# The sum rule for degrees of rate control, with gas transport

In steady film growth the degrees of rate control add up to 1, provided that each reversible step is sped up at fixed equilibrium constant and that, at fixed supply composition, gas transfer is counted among the steps. Section 3 is a **wrong attempt** that arrives at a larger sum. Sections 4 to 7 expose the error, mend it and find its size. At each prompt marked **Predict**, write down an answer before you read on.

## 1. A model of TiN growth

Take a uniform, isothermal surface with $\Gamma$ sites per unit area, exposed to TiCl₄ (gas A) and NH₃ (gas B). Their number densities next to the surface are $c_A$ and $c_B$. Assume the following mechanism, in which $*$ is a free site, P is adsorbed TiCl₄ and Q is an adsorbed TiCl₄·NH₃ complex:

$$
\begin{aligned}
&\text{step 1:} && \mathrm{TiCl_4} + * \rightleftharpoons \mathrm{P} \\
&\text{step 2:} && \mathrm{P} + \mathrm{NH_3} \rightleftharpoons \mathrm{Q} \\
&\text{step 3:} && \mathrm{Q} + \tfrac13\,\mathrm{NH_3} \rightarrow \mathrm{TiN} + 4\,\mathrm{HCl} + \tfrac16\,\mathrm{N_2} + *
\end{aligned}
$$

Step 3 is a lumped step, assumed irreversible, whose rate depends neither on the extra ammonia it consumes nor on the products. It restores the site on top of the new solid, so $\Gamma$ is constant. One formula unit of TiN consumes $\nu_A=1$ molecule of TiCl₄ and $\nu_B=4/3$ molecules of NH₃.

The coverages satisfy $\theta_0+\theta_P+\theta_Q=1$. With the abbreviations $a=k_1c_A$ and $b=k_2c_B$, the net rates per site are

$$
r_1=a\theta_0-k_{-1}\theta_P,\qquad r_2=b\theta_P-k_{-2}\theta_Q,\qquad r_3=k_3\theta_Q .
$$

The equilibrium constants are $K_1=k_1/k_{-1}$ and $K_2=k_2/k_{-2}$. The growth rate $R$ is the number of TiN units formed per site and unit time.

The **degree of rate control** of step $i$ is the response of $R$ to the speed of that step, with the thermodynamics of every step unchanged:

$$
X_i=\frac{\partial\ln R}{\partial\ln k_i}\quad\text{at fixed } K_1,\ K_2 \text{ and other forward constants}. \tag{1}
$$

We write $X_i$ when the surface gas composition is held fixed and $\tilde X_i$ when the supply composition is held fixed.

> **Predict.** In a steady state, how are $r_1$, $r_2$ and $r_3$ related? Use the relation to express each coverage through $R$.

Constant $\theta_P$ and $\theta_Q$ require $r_1=r_2=r_3=R$. Working backwards through the steps gives $\theta_Q=R/k_3$, then $\theta_P=(R+k_{-2}\theta_Q)/b$, then $\theta_0=(R+k_{-1}\theta_P)/a$. Setting their sum to 1 yields

$$
R=\frac{abk_3}{D},\qquad D=k_{-1}k_{-2}+k_{-1}k_3+bk_3+ak_{-2}+ak_3+ab, \tag{2}
$$

with coverages

$$
\theta_0=\frac{k_{-1}k_{-2}+k_{-1}k_3+bk_3}{D},\qquad \theta_P=\frac{a(k_{-2}+k_3)}{D},\qquad \theta_Q=\frac{ab}{D}.
$$

Each of $a$, $b$ and $k_3$ stands once in the numerator of $R$ and at most once in each term of $D$. This gives a **counting rule**: the derivative of $\ln R$ with respect to the logarithm of one of them, with the other four quantities in (2) held, is the sum of the terms of $D$ that lack it, divided by $D$. Applied to $a$ and $b$, the rule gives the reaction orders $n_j=\partial\ln R/\partial\ln c_j$:

$$
n_A=\frac{k_{-1}k_{-2}+k_{-1}k_3+bk_3}{D},\qquad n_B=\frac{(k_{-1}+a)(k_{-2}+k_3)}{D}. \tag{3}
$$

## 2. Coupling the surface to the supply

Let the supply have fixed number densities $c_A^0$ and $c_B^0$. Assume that each flux to the surface is proportional to the density difference, with a transfer coefficient $h_j$ that is independent of the composition and of the surface constants. In a steady state the flux equals the consumption:

$$
h_j\,(c_j^0-c_j)=\nu_j\Gamma R,\qquad j=A,B. \tag{4}
$$

Insert the $c_j$ from (4) into (2). As a trial value of $R$ rises from zero, the right side of (2) falls, because both orders are positive, and it reaches zero when one gas is used up. The coupled problem therefore has a single solution with positive densities.

> **Predict.** A change in the surface constants would raise $\ln R$ by a small amount $\delta$ if the surface gas stayed fixed. At fixed supply, is the rise larger or smaller than $\delta$?

Define the depletion $\beta_j=(c_j^0-c_j)/c_j$. Differentiating (4) gives

$$
d\ln c_j=-\beta_j\,(d\ln R-d\ln h_j).
$$

Substitute this into $d\ln R=\delta+\sum_j n_j\,d\ln c_j$ and collect the terms in $d\ln R$:

$$
d\ln R=\frac{\delta+\sum_j n_j\beta_j\,d\ln h_j}{1+M},\qquad M=n_A\beta_A+n_B\beta_B. \tag{5}
$$

Since $M>0$, the rise is smaller than $\delta$: faster growth depletes the gas. Equation (5) also gives the degrees of control of the two transfer steps,

$$
H_j=\frac{\partial\ln R}{\partial\ln h_j}=\frac{n_j\beta_j}{1+M}. \tag{6}
$$

For numbers, take a supply with $c_A^0$ = 2.0 × 10¹⁴ cm⁻³ and $c_B^0$ = 5.0 × 10¹⁴ cm⁻³. The parameters below are all assumed, so every numerical result belongs to this model.

| Assumed parameter | Value |
|---|---|
| $k_1$ | 5.0 × 10⁻¹⁴ cm³/s |
| $k_{-1}$ | 500 s⁻¹ |
| $k_2$ | 4.0 × 10⁻¹³ cm³/s |
| $k_{-2}$ | 30 s⁻¹ |
| $k_3$ | 10 s⁻¹ |
| $\Gamma$ | 5.0 × 10¹⁴ cm⁻² |
| $h_A$ | 5 cm/s |
| $h_B$ | 10 cm/s |

Solving (2) and (4) together gives $R$ = 0.565 s⁻¹, with $a$ = 7.17 s⁻¹ and $b$ = 185 s⁻¹. The orders are $n_A$ = 0.931 and $n_B$ = 0.865. The depletions are $\beta_A$ = 0.394 and $\beta_B$ = 0.0815, so $M$ = 0.437. All derivatives below are evaluated at this operating point.

## 3. The wrong attempt

**This section reaches a wrong answer.** One of its five lines is faulty, and the later lines inherit the fault. Its candidates for the degrees of rate control are called $Y_i$, to keep them apart from the $X_i$.

**Line 1.** At fixed surface gas the growth rate is $R=abk_3/D$, a function of the five rate constants.

**Line 2.** To speed up step $i$, raise $k_i$ and leave the other four rate constants as they are. The degree of rate control is the resulting derivative, $Y_i=\partial\ln R/\partial\ln k_i$.

**Line 3.** Since $a\propto k_1$ and $b\propto k_2$, the counting rule gives

$$
Y_1=\frac{k_{-1}k_{-2}+k_{-1}k_3+bk_3}{D},\quad
Y_2=\frac{(k_{-1}+a)(k_{-2}+k_3)}{D},\quad
Y_3=\frac{k_{-1}k_{-2}+ak_{-2}+ab}{D}.
$$

Their values are 0.931, 0.865 and 0.705.

**Line 4.** The three numerators together contain every term of $D$, and some terms more than once:

$$
\sum_iY_i=1+E,\qquad E=\frac{2k_{-1}k_{-2}+k_{-1}k_3+ak_{-2}}{D}. \tag{7}
$$

The sum is 2.50.

**Line 5.** At fixed supply, (5) turns each $Y_i$ into $\tilde Y_i=Y_i/(1+M)$. Adding the transfer terms (6) gives

$$
\sum_i\tilde Y_i+\sum_jH_j=\frac{1+E+M}{1+M}=1+\frac{E}{1+M}. \tag{8}
$$

**Wrong answer:** "The degrees of control add up to 2.04, and the adsorption of TiCl₄, with 0.648, has the largest share."

> **Predict.** Find a change of the parameters whose effect on $R$ you know without differentiating, and use it to test this answer.

## 4. The symptom

Multiply all five rate constants by the same factor $\lambda$. Every step then runs $\lambda$ times faster in both directions, and both equilibrium constants keep their values. In (2) the numerator gains a factor $\lambda^3$ and the denominator a factor $\lambda^2$, so $R$ becomes $\lambda R$. The change is the same as a change in the unit of time.

By the chain rule, the response to speeding up all steps together is the sum of the responses to speeding them up one at a time. The attempt therefore predicts, to first order, that making every step 1 % faster raises $R$ by 2.50 %. The rate law gives 1 %.

Gas transport does not remove the conflict. Multiply $h_A$ and $h_B$ by $\lambda$ as well. Both sides of (4) gain the factor $\lambda$, so the same surface densities solve it, and $R$ again becomes $\lambda R$. The attempt predicts 2.04 % where the model gives 1 %. **A sum different from 1 is the symptom.**

> **Predict.** Make step 1 faster and faster in both directions, at fixed surface gas. What must happen to its degree of rate control? Does $Y_1$ behave that way?

The growth rate is bounded, since $R=k_3\theta_Q\le k_3$. If $d\ln R/d\ln\lambda$ tended to a positive constant, $R$ would grow without bound. The degree of rate control of step 1 therefore cannot have a positive limit. Yet replacing $a$ by $\lambda a$ and $k_{-1}$ by $\lambda k_{-1}$ in Line 3 gives

$$
\lim_{\lambda\to\infty}Y_1=\frac{k_{-1}(k_{-2}+k_3)}{k_{-1}(k_{-2}+k_3)+a(k_{-2}+k_3+b)},
$$

which equals 0.925. The attempt assigns control to a step that has been made infinitely fast.

## 5. The faulty line

> **Predict.** Every term of the excess $E$ in (7) contains a reverse rate constant. Which line mishandles those constants?

The fault is in **Line 2**. Raising $k_i$ at fixed $k_{-i}$ gives

$$
d\ln K_i=d\ln k_i-d\ln k_{-i}=d\ln k_i ,
$$

so the equilibrium shifts, contrary to definition (1). The equilibrium constant is proportional to $\exp(-\Delta G_i^\circ/k_BT)$, where $\Delta G_i^\circ$ is the standard free energy change of the step, $T$ the temperature and $k_B$ Boltzmann's constant. Doubling $k_1$ alone thus lowers $\Delta G_1^\circ$ by $k_BT\ln 2$. It describes a surface that binds TiCl₄ more strongly, in addition to a faster step.

A comparison of Line 3 with (3) shows what was calculated instead: $Y_1=n_A$ and $Y_2=n_B$. The constant $k_1$ enters (2) through the product $k_1c_A$, so raising it alone has the same effect as raising $c_A$, and likewise for $k_2$ and $c_B$. For the two reversible steps the attempt has found the reaction orders.

## 6. The mended derivation

### Fixed surface gas

**Line 2, mended.** To speed up a reversible step, multiply $k_i$ and $k_{-i}$ by the same factor. Then

$$
X_i=Y_i+Z_i,\qquad Z_i=\frac{\partial\ln R}{\partial\ln k_{-i}},
$$

where $Z_i$ is taken with the other four rate constants held, and $Z_3=0$ for the irreversible step.

> **Predict.** What are the signs of $Z_1$ and $Z_2$, and what must their sum be?

The reverse constants occur in $D$ and are absent from the numerator of (2), so both derivatives are negative:

$$
Z_1=-\frac{k_{-1}(k_{-2}+k_3)}{D},\qquad Z_2=-\frac{k_{-2}(k_{-1}+a)}{D}.
$$

Their sum is $-E$, which cancels the excess in (7). The mended results are

$$
X_1=\frac{bk_3}{D},\qquad X_2=\frac{(k_{-1}+a)k_3}{D},\qquad X_3=\frac{k_{-1}k_{-2}+ak_{-2}+ab}{D}. \tag{9}
$$

Each of the six terms of $D$ now appears once, and so $X_1+X_2+X_3=1$.

The same result follows if the reverse constants are eliminated before differentiating. With $k_{-i}=k_i/K_i$, equation (2) becomes $1/R=\tau_1+\tau_2+\tau_3$, where

$$
\tau_1=\frac{1}{k_1c_A},\quad
\tau_2=\frac{1}{k_2c_B}\left(1+\frac{1}{K_1c_A}\right),\quad
\tau_3=\frac{1}{k_3}\left(1+\frac{1}{K_2c_B}+\frac{1}{K_1K_2c_Ac_B}\right). \tag{10}
$$

At fixed equilibrium constants each $\tau_i$ is proportional to $1/k_i$ and is independent of the other two forward constants. Hence $X_i=R\tau_i$: the degree of rate control is the share of $\tau_i$ in the time $1/R$ that a site needs for one formula unit.

### Fixed supply

> **Predict.** At fixed supply, do the three surface steps still add up to 1?

They do not. Equation (5) gives $\tilde X_i=X_i/(1+M)$, so the surface steps add up to $1/(1+M)$. By (6) the transfer steps add up to $M/(1+M)$. Together,

$$
\sum_i\tilde X_i+\sum_jH_j=\frac{1}{1+M}+\frac{M}{1+M}=1. \tag{11}
$$

### Other mechanisms

The scaling argument of Section 4 proves the rule without a formula for $R$. Take these premises:

- The temperature, the site density and the equilibrium constants are fixed.
- Each net rate has the form $r_i=k_i\,[f_i(\theta,c)-g_i(\theta,c)/K_i]$, where $f_i$ and $g_i$ are functions of the coverages and surface densities and contain no rate constant. An irreversible step has no second term.
- The growth rate is positive and is a linear combination of the $r_i$ with fixed coefficients.
- Every gas that enters a rate law is either held at fixed surface density or obeys a balance $h_j(c_j^0-c_j)=\Gamma\sum_i\nu_{ji}r_i$ at fixed $c_j^0$. Here $\nu_{ji}$ counts the molecules consumed by step $i$ and is negative for a product.
- The steady-state equations have a nonsingular Jacobian at the state considered, so that this state depends differentiably on the parameters.

> **Predict.** Multiply every $k_i$ and every $h_j$ by $\lambda$. What happens to the steady coverages and surface densities?

They stay the same. Each adsorbate balance is a linear combination of the $r_i$ set to zero, so it is merely multiplied by $\lambda$. Each gas balance is multiplied by $\lambda$ on both sides, and the site balance does not change. The old coverages and densities solve the new equations, every $r_i$ is $\lambda$ times larger, and

$$
R(\lambda k,\lambda h)=\lambda R(k,h).
$$

Differentiate the logarithm of this relation with respect to $\ln\lambda$ at $\lambda=1$, as in Euler's theorem for homogeneous functions:

$$
\boxed{\;\sum_i\left(\frac{\partial\ln R}{\partial\ln k_i}\right)_{K,\,c^0}+\sum_j\left(\frac{\partial\ln R}{\partial\ln h_j}\right)_{K,\,c^0}=1\;} \tag{12}
$$

If all surface densities are held fixed, there are no gas balances and no $h_j$, and the same steps give $\sum_iX_i=1$. The proof uses fixed $K_i$ at the point where a common factor is taken out of the forward and reverse terms of $r_i$. Line 2 destroyed that common factor.

## 7. The size of the error

Write $r_i=r_i^+-r_i^-$ for the forward and reverse parts of a step, and define its reversibility $z_i=r_i^-/r_i^+$.

> **Predict.** Is the error greater for a step close to equilibrium or for one far from it? Try to express $Y_i/X_i$ through $z_i$.

At unchanged coverages and densities, raising $k_i$ alone by a small fraction $\varepsilon$ adds $\varepsilon r_i^+$ to $r_i$. Raising both constants adds $\varepsilon(r_i^+-r_i^-)$. These constants enter the balances and $R$ through $r_i$, so the first-order response of the steady state is proportional to the amount added, with the same coefficient in both cases. Therefore

$$
X_i=(1-z_i)\,Y_i,\qquad \tilde X_i=(1-z_i)\,\tilde Y_i. \tag{13}
$$

The attempt multiplies the true value by $1/(1-z_i)=r_i^+/r_i$, a factor that diverges as the step approaches equilibrium. For the TiN model the coverages of Section 1 give

$$
\frac{1}{1-z_1}=\frac{a\theta_0}{R}=1+\frac{k_{-1}(k_{-2}+k_3)}{bk_3},\qquad
\frac{1}{1-z_2}=\frac{b\theta_P}{R}=1+\frac{k_{-2}}{k_3}.
$$

At the operating point $z_1$ = 0.915 and $z_2$ = 0.750. The control of TiCl₄ adsorption is overstated by a factor of 11.8, and that of ammonia addition by a factor of 4. Step 3 has $z_3=0$ and is unaffected, as are the two $H_j$.

| Step | Fixed surface gas, wrong | Fixed surface gas, mended | Fixed supply, wrong | Fixed supply, mended |
|---|---|---|---|---|
| 1: TiCl₄ adsorption | 0.931 | 0.079 | 0.648 | 0.055 |
| 2: NH₃ addition | 0.865 | 0.216 | 0.602 | 0.150 |
| 3: conversion to TiN | 0.705 | 0.705 | 0.490 | 0.490 |
| TiCl₄ transfer | – | – | 0.255 | 0.255 |
| NH₃ transfer | – | – | 0.049 | 0.049 |
| Sum before rounding | 2.501 | 1.000 | 2.044 | 1.000 |

The slip reverses the ranking of the three surface steps. At fixed supply it puts TiCl₄ adsorption first among the five, whereas that step comes fourth. The largest control belongs to step 3, followed by the transfer of TiCl₄.

> **Predict.** Which raises the growth rate more at fixed supply: doubling $k_3$, or making step 1 infinitely fast at fixed $K_1$?

Finite changes require solving (2) and (4) again. For an infinitely fast step 1, set $\tau_1=0$ in (10).

| Change at fixed supply | Rise of $R$ |
|---|---|
| $k_1$ doubled alone, so that $K_1$ doubles | 49.4 % |
| $k_1$ and $k_{-1}$ both doubled | 2.8 % |
| Step 1 infinitely fast at fixed $K_1$ | 5.8 % |
| $h_A$ doubled | 14.4 % |
| $k_3$ doubled | 32.6 % |

Doubling $k_3$ gains more than any increase in the speed of step 1 can. The first two rows have the same forward constant, so their difference is the effect of the shifted equilibrium.

Raising $k_1$ alone appears to gain more than raising $k_3$, whereas speeding up step 1 at fixed $K_1$ gains far less: the plot shows the relative growth rate when the constants named are multiplied by $\lambda$, with the supply and all other parameters as in Section 2. The slopes against $\ln\lambda$ at $\lambda=1$ are the wrong $\tilde Y_1$ = 0.648 for $k_1$ alone, $\tilde X_3$ = 0.490 for $k_3$, and the mended $\tilde X_1$ = 0.055 for $k_1$ and $k_{-1}$ together. At fixed $K_1$ the curve for step 1 levels off toward a rise of only 5.8 %.

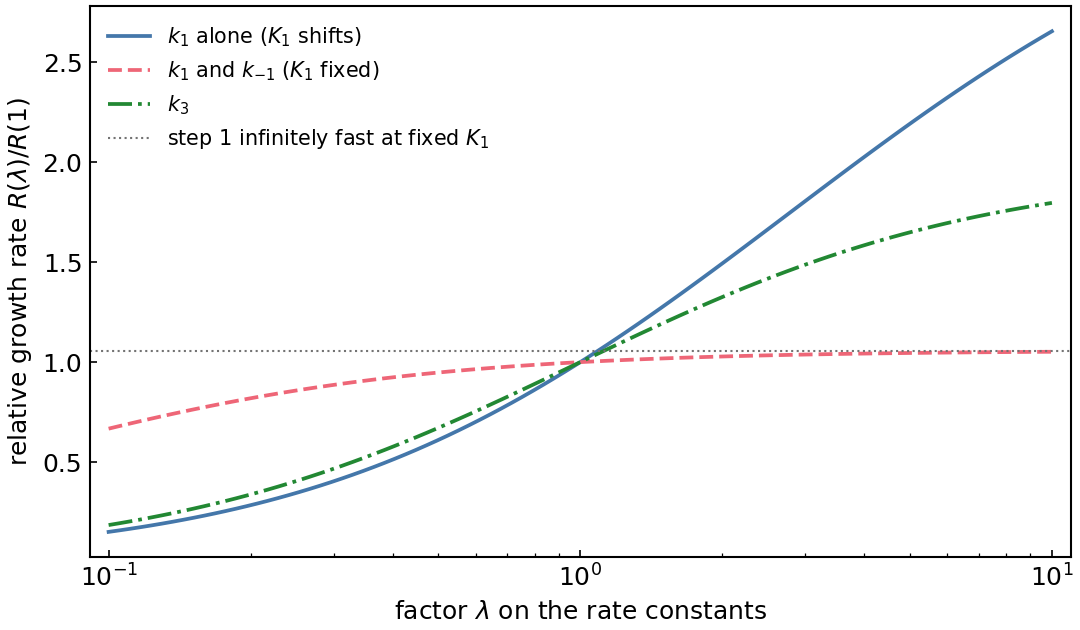

> **Predict.** Can the attempt be rescued by dividing all its entries by their sum?

It cannot, because the factors in (13) differ from step to step and a common divisor leaves the wrong ranking in place. Step 1 would receive 0.317 instead of 0.055. The joint share of the two transfer steps, which was correct, would fall from 0.304 to 0.149. The repair is to multiply each surface entry by its own factor $1-z_i$, after which the five entries add up to 1.